Dear colleague,

The gas that your bonding front displaces has to leave through the unbonded gap, and the pressure that pushes it to the rim acts back on the front. I set this out below as a problem with your dimensions and solve it from the equations of flow.

## The problem

Two plasma-activated wafers of diameter 300 mm, and so of radius $R$ = 150 mm, are bonded in air. Contact starts at the centre. The bonded region is a disc of radius $a$ whose edge, the front, moves outward at the constant speed $V$ = 40 mm/s. Time is counted so that $a=Vt$. Ahead of the front the two surfaces are flat, parallel and at rest, and they are held a distance $H$ = 100 µm apart.

In place of the air I take a model gas with an assumed viscosity $\mu$ = 1.8 × 10⁻⁵ Pa s and an assumed density $\rho$ = 1.2 kg/m³ at an assumed ambient pressure $p_{\rm amb}$ = 100 kPa. For the activated surfaces I take an assumed adhesion energy $\Gamma$ = 0.1 J/m², defined as the energy released per unit of bonded area. The pressures, forces and energies that follow belong to this model.

The premises are these.

1. The flow is axisymmetric. The distance from the axis is $r$, the coordinate across the open gap is $z$, with $0\le z\le H$, and the radial velocity $u$ is positive outward.
2. The gas is Newtonian and incompressible, its inertia is left out, and it does not slip at the walls. No gas passes through the walls or stays behind the front.
3. The gap is thin, $H\ll a$ and $H\ll R-a$, and I use the lubrication equations: the pressure is uniform across the gap, and the viscous force comes from the variation of $u$ with $z$.
4. The gap closes from $H$ to zero within a closing zone that travels with a fixed profile and is narrow compared with both $a$ and $R-a$. The back pressure $p_f$ is the overpressure at the outer edge of this zone. The flow inside the zone is not part of the problem.
5. The overpressure $p$ is the absolute pressure minus $p_{\rm amb}$, and it vanishes at the rim, $r=R$.

You are asked for six things.

**(a)** Find the velocity and the overpressure in the open annulus $a<r<R$.

**(b)** Find the back pressure as a function of $a$, with the position, time and height of its peak.

**(c)** Find the signal of a fixed pressure gauge at $r_1$ = 100 mm, and its ratio to that of a second gauge at $r_2$ = 125 mm. Then find the gap that would be implied by a made-up reading in which the first signal rises at 12 Pa/s.

**(d)** Find the force with which the gas in the annulus pushes the wafers apart, and its largest value.

**(e)** Find the energy spent on driving the gas through the annulus, and compare it with the adhesion energy.

**(f)** Find how the peak changes when inertia, compressibility and wall slip are restored one at a time. For the last, take an assumed slip length $b$ = 0.1 µm.

## The solution

### (a) Flow and pressure in the annulus

I begin with the volume of gas that must be moved. Let $h(r,t)$ be the local gap, which is zero behind the closing zone and $H$ ahead of it. A profile that travels outward unchanged obeys $\partial h/\partial t=-V\,\partial h/\partial r$. Because the gas is incompressible, the volume $Q$ that crosses a circle of radius $r$ in the annulus per unit time equals the rate at which the volume inside that circle shrinks:

$$Q=-\frac{d}{dt}\int_0^r 2\pi r'\,h\,dr'=2\pi V\int_0^r r'\,\frac{\partial h}{\partial r'}\,dr' .$$

The slope $\partial h/\partial r'$ vanishes outside the closing zone, and its integral across the zone is $H$. The last integral is therefore $H$ times the mean radius of the zone, weighted by the slope. I take this mean radius as the definition of $a$; for a sharp step it is the radius of the step. Then

$$Q=2\pi aHV. \tag{1}$$

This flow rate is the same through every circle in the annulus, and you need not know the profile of the closing zone to find it.

Next I find the pressure gradient that carries this flow. Without inertia, the radial force balance in the thin gap is

$$\mu\,\frac{\partial^2u}{\partial z^2}=\frac{\partial p}{\partial r}.$$

The right side does not depend on $z$. Two integrations, with $u=0$ at $z=0$ and at $z=H$, give a parabolic profile, and a third gives the flow rate:

$$u=-\frac{z(H-z)}{2\mu}\,\frac{\partial p}{\partial r},\qquad Q=2\pi r\int_0^H u\,dz=-\frac{\pi rH^3}{6\mu}\,\frac{\partial p}{\partial r}. \tag{2}$$

Equating the flow rates (1) and (2) gives

$$\frac{\partial p}{\partial r}=-\frac{KVa}{r},\qquad K\equiv\frac{12\mu}{H^2}.$$

The gradient is negative, so the pressure falls toward the rim. Integration from $r$ to $R$, where $p=0$, yields

$$p(r,t)=KVa\,\ln\frac{R}{r}. \tag{3}$$

Putting the gradient back into the profile gives the velocity,

$$u=\frac{Va}{r}\,g(\zeta),\qquad g(\zeta)=6\zeta(1-\zeta),\qquad \zeta=\frac{z}{H}. \tag{4}$$

The mean of $g$ across the gap is 1, so the mean gas speed is $\bar u=Va/r$. It equals the speed of the front at $r=a$ and falls to $Va/R$ at the rim.

With your data the two coefficients are

$K$ = 12 × (1.8 × 10⁻⁵ Pa s)/(1.00 × 10⁻⁴ m)² = 21600 Pa s/m²,

$KV$ = (21600 Pa s/m²) × (0.0400 m/s) = 864 Pa/m.

The product $KV$ is the magnitude of the pressure gradient just ahead of the front, whatever the radius of the front. Multiplied by the length $a\ln(R/r)$ it gives a pressure, as (3) requires.

### (b) The back pressure and its peak

Since the closing zone is narrow, its outer edge lies at $r=a$, and (3) gives

$$\boxed{\,p_f(a)=\frac{12\mu Va}{H^2}\,\ln\frac{R}{a}\,} \tag{5}$$

You can read this as the flow rate (1) multiplied by the flow resistance of the annulus, $6\mu\ln(R/a)/(\pi H^3)$. The flow rate grows in proportion to the length of the front, while the resistance falls as the front advances. To find where their product is largest I differentiate twice:

$$\frac{dp_f}{da}=KV\left(\ln\frac Ra-1\right),\qquad \frac{d^2p_f}{da^2}=-\frac{KV}{a}.$$

The second derivative is negative throughout, so the single zero of the first derivative is the maximum. It lies at $\ln(R/a)=1$, and with $e$ the base of natural logarithms,

$$\boxed{\,a_*=\frac Re,\qquad p_{\max}=\frac{12\mu VR}{eH^2}\,} \tag{6}$$

The numbers are

$a_*$ = (150 mm)/$e$ = 55.2 mm,

$t_*=a_*/V$ = (55.2 mm)/(40 mm/s) = 1.38 s,

$p_{\max}=KVa_*$ = (864 Pa/m) × (0.0552 m) = **47.7 Pa**.

At that moment the front expels 1.39 cm³/s of gas, which leaves the rim at the mean speed $V/e$ = 14.7 mm/s. The ratio $H/a_*$ that enters the thin-gap premise is 0.00181. Because (3) decreases with $r$, the value $p_{\max}$ is also the largest overpressure anywhere in the open annulus during the run.

Equations (1) and (5) give the following course of the run.

| $a$ (mm) | $t$ (s) | $Q$ (cm³/s) | $p_f$ (Pa) |
|---|---|---|---|
| 10 | 0.250 | 0.251 | 23.4 |
| 25 | 0.625 | 0.628 | 38.7 |
| 55.2 | 1.38 | 1.39 | 47.7 |
| 80 | 2 | 2.01 | 43.4 |
| 110 | 2.75 | 2.76 | 29.5 |
| 140 | 3.50 | 3.52 | 8.35 |

With $x=a/R$, dividing (5) by (6) gives

$$\frac{p_f}{p_{\max}}=-e\,x\ln x .$$

Neither the viscosity, the speed nor the gap appears in this ratio, so runs at different constant speeds and gaps fall on one curve. It equals one half at $x$ = 0.0687 and at $x$ = 0.793, that is, at $a$ = 10.3 mm and $a$ = 119 mm. The back pressure thus exceeds half its peak for 2.72 s of the crossing time $R/V$ = 3.75 s.

The height of the peak is proportional to $V/H^2$. If you halve the gap at the same speed, the flow rate halves and the resistance grows eightfold, so the peak rises to 191 Pa at the same radius.

The back pressure $p_f$ from (5) is plotted against the radius of the front for your gap of 100 µm and for gaps of 75 µm and 50 µm, with $V$ = 40 mm/s, $R$ = 150 mm and the model viscosity held fixed. Each curve rises steeply from the centre, where the flow rate starts from zero, and returns more gently to zero at the rim, where the resistance of the annulus vanishes. Narrowing the gap raises the whole curve as $1/H^2$ and leaves its peak at $a_*$ = 55.2 mm.

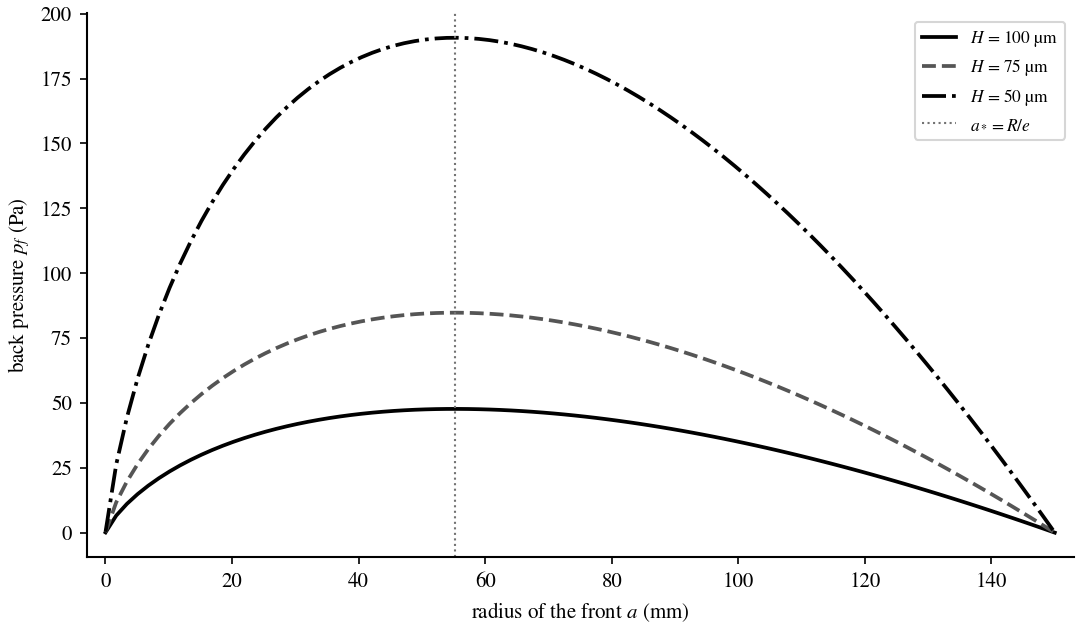

### (c) What a fixed gauge records

Your gauge stays at one radius while the front approaches it, so its signal follows from (3) with $r=r_1$ and $a=Vt$:

$$p(r_1,t)=s\,t,\qquad s=\frac{12\mu V^2}{H^2}\,\ln\frac{R}{r_1}. \tag{7}$$

The signal is a straight ramp until the closing zone reaches the gauge at $t=r_1/V$. Its slope is

$s$ = (864 Pa/m) × (0.0400 m/s) × 0.405 = 14.0 Pa/s.

The ramp ends at $t$ = 2.50 s with the value 35.0 Pa, which is $p_f(r_1)$. This gauge lies beyond $a_*$, and its signal keeps rising after the back pressure has passed its peak. To trace the curve (5) with fixed gauges, you therefore have to plot the end value of each ramp against the radius of its gauge.

While both gauges are in the open annulus, the ratio of their signals is

$$\frac{p(r_1,t)}{p(r_2,t)}=\frac{\ln(R/r_1)}{\ln(R/r_2)},$$

which is 2.22 for your two positions. It is constant in time and contains none of $\mu$, $V$ and $H$, so it lets you test the logarithmic profile without knowing them.

Solving (7) for the gap gives

$$H=V\sqrt{\frac{12\mu\ln(R/r_1)}{s}} .$$

For the made-up slope of 12 Pa/s, with the same speed and the model viscosity, this is $H$ = 108 µm. The logarithmic differential at fixed $r_1$ and $R$,

$$\frac{\delta H}{H}=\frac{\delta V}{V}+\frac12\,\frac{\delta\mu}{\mu}-\frac12\,\frac{\delta s}{s},$$

shows that a small relative error in the speed passes into the gap in full, while one in the viscosity or the slope is halved. For the remaining parts I return to $H$ = 100 µm.

### (d) The force on the wafers

With the ambient pressure acting on the back of each wafer, the net separating force on its unbonded part is the integral of the overpressure over the annulus. An antiderivative of $r\ln(R/r)$ is $\tfrac12r^2\ln(R/r)+\tfrac14r^2$, so

$$F=\int_a^R 2\pi r\,p\,dr=2\pi KVa\left[\frac{R^2-a^2}{4}-\frac{a^2}{2}\ln\frac Ra\right].$$

In terms of $x=a/R$ this reads

$$F=F_0\,x\left(1-x^2+2x^2\ln x\right),\qquad F_0=\frac{\pi}{2}KVR^3. \tag{8}$$

The force is stationary where

$$\frac{1}{F_0}\frac{dF}{dx}=1-x^2+6x^2\ln x=0 .$$

The middle expression tends to 1 as $x\to0$ and vanishes at $x=1$. Its derivative is $4x(1+3\ln x)$, so it falls until $x=e^{-1/3}$ and then rises to zero from below. It therefore has a single root between 0 and 1, at which the force is largest. Numerical solution gives $x$ = 0.386, or $a$ = 57.9 mm, which lies beyond the peak of the back pressure. The scale and the maximum are

$F_0$ = (π/2) × (864 Pa/m) × (0.150 m)³ = 4.58 N,

$F_{\max}$ = 0.219 × 4.58 N = **1.00 N**.

Whatever holds the gap at $H$ in your apparatus has to bear this additional load on each wafer without yielding, if the premise of a fixed gap is to be met.

### (e) The energy spent on the gas

The closing zone pushes the flow $Q$ into the annulus against the overpressure $p_f$. By (1) and (5) the power required is

$$\mathcal P=p_fQ=\frac{24\pi\mu V^2a^2}{H}\,\ln\frac Ra. \tag{9}$$

As a check I compute the viscous dissipation from the velocity (4). The mean of $(dg/d\zeta)^2$ across the gap is 12, so

$$\int_a^R 2\pi r\int_0^H\mu\left(\frac{\partial u}{\partial z}\right)^2dz\,dr=\int_a^R 2\pi r\,\frac{12\mu}{H}\left(\frac{Va}{r}\right)^2dr=\frac{24\pi\mu V^2a^2}{H}\,\ln\frac Ra .$$

The two agree, so the work done against the back pressure is dissipated in the annulus. At $a=a_*$ the power is (47.7 Pa) × (1.39 × 10⁻⁶ m³/s) = 6.61 × 10⁻⁵ W.

The bonded area grows at the rate $2\pi aV$. Dividing (9) by this rate gives the energy spent per unit of newly bonded area,

$$G=\frac{\mathcal P}{2\pi aV}=p_fH. \tag{10}$$

It peaks together with the back pressure, at

$G_{\max}$ = (47.7 Pa) × (1.00 × 10⁻⁴ m) = **4.77 mJ/m²**,

which is 4.77 % of the assumed adhesion energy.

Suppose now that adhesion is the sole source of work and that the closing zone absorbs energy and supplies none. The front must then satisfy $G\le\Gamma$ at every radius. For a front that crosses the wafer at constant speed, (6) and (10) turn this into the necessary condition

$$V\le\frac{e\,\Gamma H}{12\mu R}.$$

The right side is 839 mm/s, and your speed lies below it. At your speed, an energy of at least 95.2 mJ/m² remains for the closing zone at each radius.

For the whole run I extend (9) over $0<a<R$ and use $dt=da/V$. Since $\int_0^R a^2\ln(R/a)\,da=R^3/9$, the energy dissipated in the annulus is

$$E=\int_0^R\mathcal P\,\frac{da}{V}=\frac{8\pi\mu VR^3}{3H}.$$

This is 0.204 mJ. Spread over the wafer area $\pi R^2$ it is 2.88 mJ/m², the fraction $2e/9$ of $G_{\max}$.

### (f) Three corrections to the peak

I now relax three parts of premise 2 in turn, keeping the thin gap and the narrow closing zone. Because $dp_f/da$ vanishes at $a_*$, the first-order change in the height of the peak is the correction to $p_f$ evaluated at $a_*$.

**Inertia.** In the flow (4) the product $ru$ does not depend on $r$, so continuity gives no velocity across the gap. The acceleration of the gas is then $\partial_tu+u\,\partial_ru$, which I evaluate from (4) with $da/dt=V$. To first order in $\rho$, the corrections $u_i$ and $p_i$ obey

$$\mu\,\frac{\partial^2u_i}{\partial z^2}=\frac{\partial p_i}{\partial r}+\rho V^2\left(\frac{g}{r}-\frac{a^2g^2}{r^3}\right).$$

The correction $u_i$ vanishes at the walls, and its mean is zero because (1) fixes the flow rate. Multiply the equation by $g$ and average across the gap. After two integrations by parts the left side is proportional to the mean of $u_i\,d^2g/d\zeta^2$, which is zero because $d^2g/d\zeta^2$ is constant. The means of $g$, $g^2$ and $g^3$ are $1$, $6/5$ and $54/35$, so

$$\frac{\partial p_i}{\partial r}=-\rho V^2\left(\frac{6}{5r}-\frac{54\,a^2}{35\,r^3}\right).$$

Integration inward from $p_i(R)=0$ gives

$$p_i(a)=\rho V^2\left[\frac65\ln\frac Ra-\frac{27}{35}\left(1-\frac{a^2}{R^2}\right)\right].$$

With $\rho V^2$ = 0.00192 Pa, the correction at $a_*$ is 0.00102 Pa. Inertia raises the peak by the fraction 2.15 × 10⁻⁵.

**Compressibility.** Let the gas be ideal and isothermal, so that its density is proportional to $p_{\rm amb}+p$. The mean speed is still $\bar u=-K^{-1}\partial_rp$, and conservation of mass in the annulus becomes

$$K\,\frac{\partial p}{\partial t}=\frac1r\,\frac{\partial}{\partial r}\left[r\,(p_{\rm amb}+p)\,\frac{\partial p}{\partial r}\right].$$

In the narrow limit the closing zone stores no gas, so $\bar u=V$ at $r=a$. I seek the solution without a start-up transient, as the pressure (3) plus a correction $p_c$ of first order in $1/p_{\rm amb}$. Collecting the terms independent of $p_{\rm amb}$ gives

$$\frac{p_{\rm amb}}{r}\,\frac{\partial}{\partial r}\left(r\,\frac{\partial p_c}{\partial r}\right)=K^2V^2\left(\ln\frac Rr-\frac{a^2}{r^2}\right),$$

with $\partial_rp_c=0$ at $r=a$ and $p_c=0$ at $r=R$. Multiply by $r\ln(R/r)$ and integrate from $a$ to $R$. One integration by parts reduces the left side to $-p_{\rm amb}\,p_c(a)$, and with $L=\ln(R/a)$ the result is

$$p_c(a)=-\frac{K^2V^2}{p_{\rm amb}}\left[\frac{R^2-a^2}{4}-\frac{a^2L}{2}-a^2L^2\right].$$

At the peak $L=1$ and $R=ea_*$, so

$$\frac{p_c(a_*)}{p_{\max}}=-\frac{e^2-7}{4}\,\frac{p_{\max}}{p_{\rm amb}} .$$

With $p_{\max}/p_{\rm amb}$ = 4.77 × 10⁻⁴, compressibility lowers the peak by the fraction 4.64 × 10⁻⁵.

**Slip.** Let the gas velocity at each wall equal $b$ times its derivative along the normal that points into the gas. The profile in (2) becomes

$$u=-\frac{z(H-z)+bH}{2\mu}\,\frac{\partial p}{\partial r},$$

which multiplies the flow rate at a given gradient by $1+6b/H$. The flow rate (1) is unchanged, so all overpressures are divided by this factor and the peak stays at $R/e$. With the assumed slip length its height becomes 47.4 Pa, lower by 0.596 %.

Slip is the largest of the three corrections in this model, and each of them is below one per cent of the peak. Under premises 1 to 5, the back pressure on your front is given by (5), and it reaches its maximum of 47.7 Pa at a radius of 55.2 mm, 1.38 s after the front leaves the centre.